Dear colleague,

The period of the normal and superconducting laminae in your plate follows from one Fourier sum. The same sum, with one extra factor in each term, gives the period of stripe domains in a perpendicularly magnetized film. I derive both here, take each parameter to its two ends, and locate the crossovers. Units are SI, and $a$ is the full period, which contains one lamina or domain of each kind.

## Premises and dimensions

Take an infinite plate of a type-I superconductor, of thickness $d$ and thermodynamic critical field $H_c$. A field $H_a=hH_c$, with $0<h<1$, is applied along the plate normal $z$. I use three premises.

1. Normal and superconducting laminae alternate along $x$. Their walls are flat and parallel to $z$ right up to the faces, so the laminae are unflared.
2. The induction is zero in the superconducting laminae. In the normal ones it is uniform, points along $z$ and equals $\mu_0H_c$.
3. The walls are sharp: their thickness and the penetration depth are small compared with $d$ and with both lamina widths. A wall has the energy $\delta\,\mu_0H_c^2/2$ per area, which defines the length $\delta>0$.

The mean induction in an infinite plate is $\mu_0H_a$, so the normal fraction is $h$ and a normal lamina has the width $w=ha$.

I measure energies per area of plate in units of $\mu_0H_c^2/2$, which makes them lengths. The condensation energy lost in the normal laminae is $hd$, and the field energy inside them is another $hd$. Neither depends on $a$. The period is therefore set by the walls, which number two per period and cost $2\delta d/a$, and by the stray field outside.

In these units $H_c$ has dropped out, and dimensional analysis leaves $a/d$ as a function of $\delta/d$ and $h$. Premise 2 sharpens this. It prescribes the normal component of the field on each face, so the exterior problem contains neither $d$ nor $\delta$, and its single length is $a$. The stray energy must then be $a$ times a function of $h$. Balancing it against $\delta d/a$ gives $a\propto\sqrt{\delta d}$, and what remains is to find the function.

## The Fourier sum

Put $x=0$ at the middle of a normal lamina and $z=0$ on the upper face. There the field is a rectangular wave,

$$H_z(x,0)=H_c\Big[h+\sum_{n\ge1}b_n\cos k_nx\Big],\qquad b_n=\frac{2\sin n\pi h}{n\pi},\qquad k_n=\frac{2\pi n}{a}.$$

No current flows above the plate, so $\mathbf H=H_a\hat{\mathbf z}-\nabla\phi$ with $\nabla^2\phi=0$. The solution that matches the face and decays upward is

$$\phi=H_c\sum_{n\ge1}\frac{b_n}{k_n}\cos(k_nx)\,e^{-k_nz}.$$

Averaging the squared field over $x$ removes the cross terms between different modes, and those between each mode and the applied field. The energy of the applied field does not depend on $a$. Mode $n$ has the squared field $H_c^2b_n^2e^{-2k_nz}$, whose integral over $z$ contributes $b_n^2/2k_n$ in our units. One face thus costs $af_0(h)$, with

$$f_0(h)=\frac1{\pi^3}\sum_{n\ge1}\frac{\sin^2n\pi h}{n^3}.\tag{1}$$

With both faces and the walls, the energy that depends on the period is

$$E(a)=\frac{2\delta d}{a}+2af_0(h).\tag{2}$$

Its minimum lies where the two terms are equal:

$$a_0=\sqrt{\frac{d\delta}{f_0(h)}},\qquad E_0=4\sqrt{d\delta f_0(h)}.\tag{3}$$

For any other period, $E/E_0=\cosh\ln(a/a_0)$. The penalty for a wrong period depends on the ratio $a/a_0$ alone: a period twice or half the optimum raises $E$ by one quarter, at every field and thickness.

## Low, middle and high field

The sum (1) is unchanged by $h\to1-h$. Differentiating it twice for $0<h<1$ gives the Fourier series of a logarithm:

$$f_0''(h)=\frac2\pi\sum_{n\ge1}\frac{\cos2\pi nh}{n}=-\frac2\pi\ln(2\sin\pi h),\qquad f_0(0)=f_0'(0)=0.\tag{4}$$

The curvature is positive below $h=1/6$ and negative from there to $h=1/2$, where the slope vanishes by symmetry. Hence $f_0$ rises steadily to a maximum at $h=1/2$, and the period is shortest there.

**Low field.** Insert $\ln\sin\pi h=\ln\pi h-\sum_{j\ge1}\zeta(2j)h^{2j}/j$ into (4), with $\zeta$ the Riemann zeta function, and integrate twice:

$$f_0=\frac{h^2}{\pi}\Big[L+\sum_{j\ge1}\frac{\zeta(2j)\,h^{2j}}{j(j+1)(2j+1)}\Big],\qquad L=\ln\frac ch,\qquad c=\frac{e^{3/2}}{2\pi}.\tag{5}$$

The constant $c$ equals 0.713. The leading form is $f_0\simeq(h^2/\pi)\ln(c/h)$, and its first correction is $+\pi h^4/36$. You can see the logarithm directly in (1): each mode with $n\pi h\ll1$ contributes $h^2/\pi n$, so $L$ adds up the wavelengths between the lamina width and the period. The period becomes

$$a_0\simeq\frac1h\sqrt{\frac{\pi d\delta}{L}}\,\Big(1-\frac{\pi^2h^2}{72L}\Big).$$

The normal width is $w\simeq\sqrt{\pi d\delta/L}$. As you lower the field, the laminae move apart roughly as $1/h$, while each narrows as slowly as $L^{-1/2}$.

**Middle field.** At $h=1/2$ the even terms of (1) vanish and the odd ones give $f_0=7\zeta(3)/8\pi^3$, which is 0.0339. Expanding (4) in $t=h-1/2$ gives

$$f_0=\frac{7\zeta(3)}{8\pi^3}-\frac{\ln2}{\pi}\,t^2+\frac{\pi}{12}\,t^4+\dots$$

The shortest period is 5.43 times $\sqrt{d\delta}$. Away from it the period grows by the factor $1+Ct^2$, where $C=4\pi^2\ln2/7\zeta(3)$ equals 3.25.

**High field.** By the symmetry, (5) holds with $1-h$ in place of $h$. The period diverges again, and the narrow laminae are now the superconducting ones.

**Crossover.** The leading logarithmic form falls short of $f_0$ by about $\pi h^4/36$, and the parabola in $t$ falls short by about $\pi t^4/12$. These deficits are equal at $h/|t|=3^{1/4}$, that is, at $h$ = 0.284. Solving numerically for the crossing of the two forms gives $h$ = 0.285, where both lie 2.4 % below $f_0$. Use the logarithm below this field, the parabola from there to its mirror image at 0.715, and the mirrored logarithm above.

## Comparison with Landau's function

Landau's solution for the laminar state keeps the walls sharp but lets the normal laminae widen toward the faces, so that the field along each curved wall has the magnitude $H_c$. For $d\gg a$ its energy has the form (2), with the same $\delta$ and with $f_0$ replaced by

$$f_L=\frac1{4\pi}\Big[(1+h)^4\ln(1+h)+(1-h)^4\ln(1-h)-(1+h^2)^2\ln(1+h^2)-4h^2\ln8h\Big].$$

Expansion at the two ends gives

$$f_L\simeq\frac{h^2}{\pi}\ln\frac{c_L}{h}\quad(h\to0),\qquad f_L\simeq\frac{\ln2}{\pi}(1-h)^2\quad(h\to1),$$

where $c_L=e^{3/2}/8$ equals 0.560. At low field the two functions share their logarithm. Their difference $D=f_0-f_L$ is a power series in $h^2$ that begins with $(h^2/\pi)\ln(4/\pi)$, so it starts out positive.

It stays positive over the whole interval. From (4) and the formula for $f_L$, its fourth derivative is

$$D^{(4)}=\frac2\pi\Big[\frac{\pi^2}{\sin^2\pi h}-\frac1{h^2}-\frac4{1+h^2}-\frac4{(1+h^2)^2}+3\ln\frac{1+h^2}{1-h^2}\Big].$$

The first two terms together equal $\sum_{m\ge1}[(m-h)^{-2}+(m+h)^{-2}]$, which increases on $0<h<1$. Each remaining term, taken with its sign, increases too. So $D^{(4)}$ has at most one zero there.

Now $D$ and $D'$ vanish at both ends, and $D'''$ vanishes at $h=0$. Suppose $D$ had an interior zero. Rolle's theorem would then give two interior zeros of $D'$, three of $D''$, two of $D'''$ and, with the zero of $D'''$ at the origin, two of $D^{(4)}$. That is a contradiction, and therefore

$$f_0(h)>f_L(h)\qquad(0<h<1).$$

At equal $d$, $\delta$ and $h$, the unflared laminae have the higher energy and the shorter period, both by the factor $\sqrt{f_0/f_L}$. The two ends behave differently:

$$\frac{f_0}{f_L}\simeq1+\frac{\ln(4/\pi)}{\ln(c_L/h)}\quad(h\to0),\qquad\frac{f_0}{f_L}\simeq\frac{\ln[c/(1-h)]}{\ln2}\quad(h\to1).$$

The ratio approaches 1 logarithmically at low field and grows logarithmically at high field. At $h=1/2$ it is 1.55.

## Thickness of the plate

The other dimensionless parameter is $\varepsilon=\sqrt{\delta/d}$. To find the leading correction in it, keep the flat walls and the uniform induction, but let the normal fraction $\rho$ adjust itself. Flux conservation then puts the field $H_N=hH_c/\rho$ in the normal laminae. The energy per area, divided by $d$, is

$$\rho+\frac{h^2}{\rho}+\frac{2\delta}{a}+\frac{2a}{d}\,\frac{h^2}{\rho^2}\,f_0(\rho).$$

The four terms are the lost condensation energy, the interior field, the walls and the stray field. Minimizing over the period gives $a=(\rho/h)\sqrt{d\delta/f_0(\rho)}$ and leaves

$$g(\rho)=\rho+\frac{h^2}{\rho}+4\varepsilon\,\frac h\rho\sqrt{f_0(\rho)}.$$

At $\varepsilon=0$ the minimum is at $\rho=h$, so the value $H_c$ in premise 2 is the thick-plate limit of this calculation. At that point the first two terms have the curvature $2/h$. The last term has the slope $-4\varepsilon\eta\sqrt{f_0}/h$, where

$$\eta=1-\frac{hf_0'(h)}{2f_0(h)}.$$

To first order in $\varepsilon$ the minimum therefore moves to

$$\rho=h+2\varepsilon\eta\sqrt{f_0},\qquad\frac{H_N}{H_c}=1-\frac{2\varepsilon\eta\sqrt{f_0}}{h},\qquad a=a_0+\frac{2\eta^2}{h}\,\delta,\tag{6}$$

with $f_0$ taken at $h$. The correction to the period is a length independent of the thickness. Its size differs among the three field regimes.

- At $h=1/2$ we have $\eta=1$ and $a=a_0+4\delta$. The relative correction $4\varepsilon\sqrt{f_0}$ would reach unity at $d=16f_0\delta$, which is 0.543 times $\delta$. The square-root law (3) is thus a result for $d\gg\delta$.
- At low field, (5) gives $\eta\simeq1/2L$. The field in the laminae lies below $H_c$ by the fraction $\varepsilon/\sqrt{\pi L}$, which shrinks as $h$ falls.
- At high field, $\rho-h\simeq\varepsilon(2L-1)/\sqrt{\pi L}$, now with $L=\ln[c/(1-h)]$. This shift must be small compared with the superconducting fraction $1-h$ from which it is taken.

The last condition defines a crossover at $1-h$ of order $\varepsilon$, up to the logarithm. The symmetry between low and high field is thus broken at first order in $\varepsilon$. With flat, sharp walls and a uniform induction in the normal laminae, (3) holds for $d\gg\delta$ and for $1-h$ well above this crossover.

## Stripe domains in a magnetic film

Now take a film of thickness $d$ whose magnetization is held at $\pm M_s$ along $z$ by a strong perpendicular anisotropy. I assume flat, sharp walls with an energy $\sigma_w$ per area that does not depend on $d$. Here $h$ denotes the fraction magnetized upward.

The upper face carries the magnetic pole density $M_s[2h-1+2\sum_nb_n\cos k_nx]$, and the lower face carries its negative. A single sheet of poles $s\cos kx$ at $z=0$ has the potential $(s/2k)\cos(kx)\,e^{-k|z|}$. The energy is $\mu_0/2$ times the integral of pole density times potential. For the two opposite sheets it is $\mu_0s^2(1-e^{-kd})/4k$ per area.

Set $s=2M_sb_n$ and sum over the modes. In units of $\mu_0M_s^2$, and with the length $\ell=\sigma_w/\mu_0M_s^2$, the energy that depends on the period is

$$E_m=\frac{2\ell d}{a}+\frac{2a}{\pi^3}\sum_{n\ge1}\frac{\sin^2n\pi h}{n^3}\big(1-e^{-nu}\big),\qquad u=\frac{2\pi d}{a}.\tag{7}$$

For $u\gg1$ this is (2), with $\mu_0H_c^2/2$ replaced by $\mu_0M_s^2$ and $\delta$ by $\ell$. Its minimum is Kittel's law,

$$a_K=\sqrt{\ell d/f_0}.$$

The uniform part of the magnetization, $mM_s$ with $m=2h-1$, adds the energy $\mu_0d\,(M_s^2m^2/2-M_sH_am)$ per area. This grows as $d$, while the domain energy grows as $\sqrt{\ell d}$. For $d\gg\ell$ and $|H_a|<M_s$ it therefore sets $m=H_a/M_s$ at leading order. The film in zero field corresponds to the superconducting plate at half its critical field.

The two problems differ in the factor $1-e^{-nu}$. The poles on the two faces of the film interact through its interior, whereas premise 2 prescribes the interior field of the superconductor and makes its faces independent. The stray energy of the film thus depends on $d/a$, and the dimensional argument for a square root no longer applies.

From here on I take zero applied field and equal widths, $h=1/2$. Differentiating (7) gives $\partial E_m/\partial a=2(d/a)^2[\Phi(u)-\ell/d]$, so the period obeys

$$\frac\ell d=\Phi(u)=\frac4{\pi u^2}\sum_{n\ \mathrm{odd}}\frac{1-(1+nu)e^{-nu}}{n^3}=\frac2\pi\int_0^1y\,\ln\coth\frac{uy}{2}\,dy.\tag{8}$$

The integral form follows because the sum vanishes at $u=0$ and has the derivative $(u/2)\ln\coth(u/2)$. It shows that $\Phi$ falls steadily from infinity to zero. Each thickness therefore has one stationary period, which is the minimum. Every numerator in the sum is below 1, so this period exceeds $a_K$.

**Thick film.** For $d\gg\ell$, keep the exponential of the $n=1$ term and evaluate it at $u_K=2\pi d/a_K$:

$$a\simeq a_K\Big[1+\frac{4(1+u_K)e^{-u_K}}{7\zeta(3)}\Big].\tag{9}$$

Since $u_K=2\pi\sqrt{f_0d/\ell}$, this correction dies exponentially in $\sqrt{d/\ell}$. The relative correction (6) for the superconductor falls as the power $\sqrt{\delta/d}$.

**Thin film.** For small $u$, insert $\ln\coth(uy/2)=\ln(2/uy)+u^2y^2/12+\dots$ into (8). The integral gives $\pi\ell/d=\ln(2/u)+1/2+u^2/24+\dots$, and solving for the period yields

$$a\simeq\frac{\pi d}{\sqrt e}\,e^{\pi\ell/d}\Big(1-\frac{u_0^2}{24}\Big),\qquad u_0=2\sqrt e\,e^{-\pi\ell/d}.\tag{10}$$

In this regime the period grows exponentially as the film gets thinner.

**Crossover.** The local exponent $\nu=\partial\ln a/\partial\ln d$, at fixed $\ell$, follows from (8):

$$\nu=1+\frac{\Phi}{u\Phi'},\qquad u\Phi'=\frac2\pi\ln\coth\frac u2-2\Phi.$$

It tends to $1/2$ in a thick film and to $1-\pi\ell/d$ in a thin one. It passes through zero where $\Phi=(2/\pi)\ln\coth(u/2)$, and the numerical root is $u$ = 1.60. This is a minimum of the period against thickness, at $d/\ell$ = 3.82 and $a/\ell$ = 15.0. There the period is already 1.42 times Kittel's value.

Where does each limit describe the film? The plot shows $a/\ell$ from (8) against $d/\ell$ at $h=1/2$, together with Kittel's law and the thin-film form (10). The period follows (10) down to its minimum at $d/\ell$ = 3.82, then rises and approaches Kittel's square root from above, while (10) climbs too steeply.

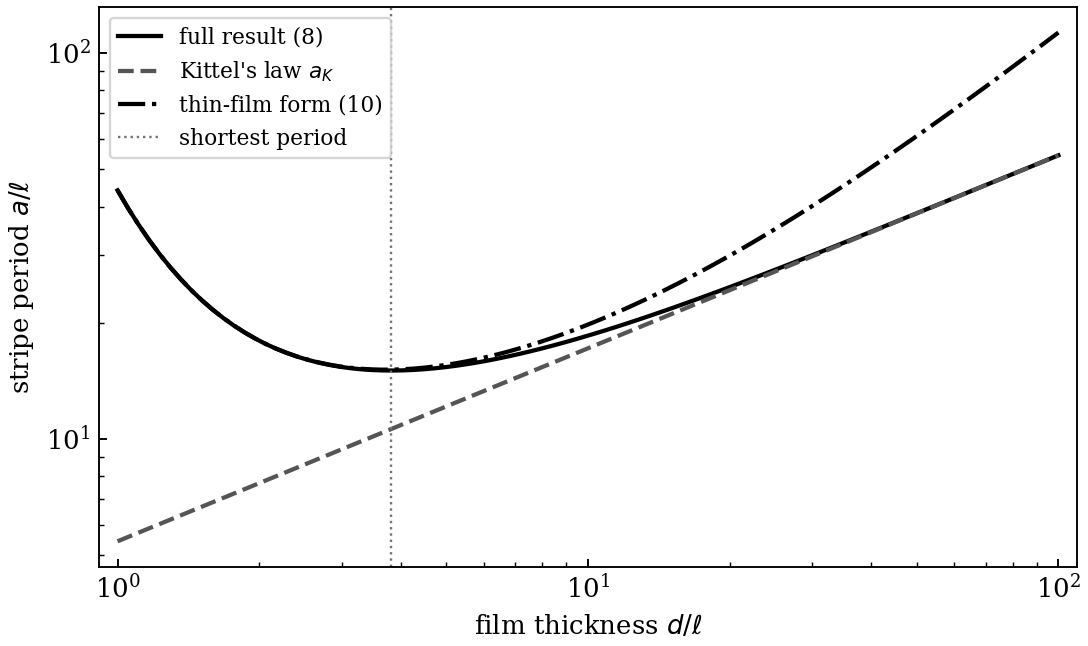

## Numbers for three model systems

For a model superconductor I assume $\delta$ = 0.1 µm and $\mu_0H_c$ = 50 mT, which make the wall energy 0.0995 mJ/m². With a plate thickness of 1000 µm, $\varepsilon$ is 0.010. Equation (3) and Landau's function give the following values.

| $h$ | $f_0$ | $f_L$ | $a_0$ (µm) | $w$ (µm) | $\sqrt{f_0/f_L}$ |
|---|---|---|---|---|---|
| 0.05 | 0.00212 | 0.00192 | 217 | 10.9 | 1.05 |
| 0.1 | 0.00626 | 0.00551 | 126 | 12.6 | 1.07 |
| 0.3 | 0.0255 | 0.0196 | 62.6 | 18.8 | 1.14 |
| 0.5 | 0.0339 | 0.0218 | 54.3 | 27.1 | 1.25 |
| 0.9 | 0.00626 | 0.00196 | 126 | 114 | 1.79 |

At $h=1/2$ the correction (6) lengthens the period by 0.74 % and lowers the field in the laminae by the same fraction. At high field, the first-order shift of $\rho$ equals the whole superconducting fraction at $1-h$ = 0.019. At low field, the period reaches the thickness where $f_0=\delta/d$, at $h$ = 0.0084. Equation (2) keeps its form there, since premise 2 makes the faces independent.

For the magnets I take two model films with assumed values of $M_s$ and $\sigma_w$. A weakly magnetized one stands in for a garnet, and a strongly magnetized one for a cobalt layer with a perpendicular easy axis. The results belong to these models.

| Quantity | Garnet-like model | Cobalt-like model |
|---|---|---|
| $M_s$, assumed (kA/m) | 15 | 1000 |
| $\sigma_w$, assumed (mJ/m²) | 0.2 | 20 |
| Thickness $d$ | 20 µm | 20 nm |
| Length $\ell$ | 0.707 µm | 15.9 nm |
| Crossover thickness | 2.70 µm | 60.8 nm |
| Kittel period $a_K$ | 20.4 µm | 96.9 nm |
| Period from (8) | 20.6 µm | 463 nm |
| Limiting form | 20.6 µm, from (9) | 463 nm, from (10) |
| Exponent $\nu$ | 0.479 | −1.52 |

The garnet-like film lies on the thick side of its crossover. Its period is close to its thickness, yet it exceeds Kittel's value by no more than 0.76 %, because the exponent in (7) contains $2\pi d/a$. This film scales like the superconducting plate. The cobalt-like film lies on the thin side: its period is 4.78 times Kittel's value and shrinks as the film is made thicker.

## Inverting a measured period

For a film, a measured period gives $u$, and (8) then gives $\ell=d\,\Phi(u)$. Scaling $d$ and $\ell$ together scales $a$ by the same factor, so $\partial\ln a/\partial\ln\ell=1-\nu$. A small relative error in the period therefore enters $\ell$ multiplied by $1/(1-\nu)$. This factor is 1.92 for the garnet-like model and 0.398 for the cobalt-like one.

For the plate, (3) gives $\delta=f_0a^2/d$, so a small relative error in the period enters $\delta$ doubled. The wall shape enters through the choice between $f_0$ and $f_L$. At $h=1/2$, the same measured period yields a $\delta$ that is 55 % larger for unflared laminae than for Landau's. At $h$ = 0.05 the excess is 9.9 %.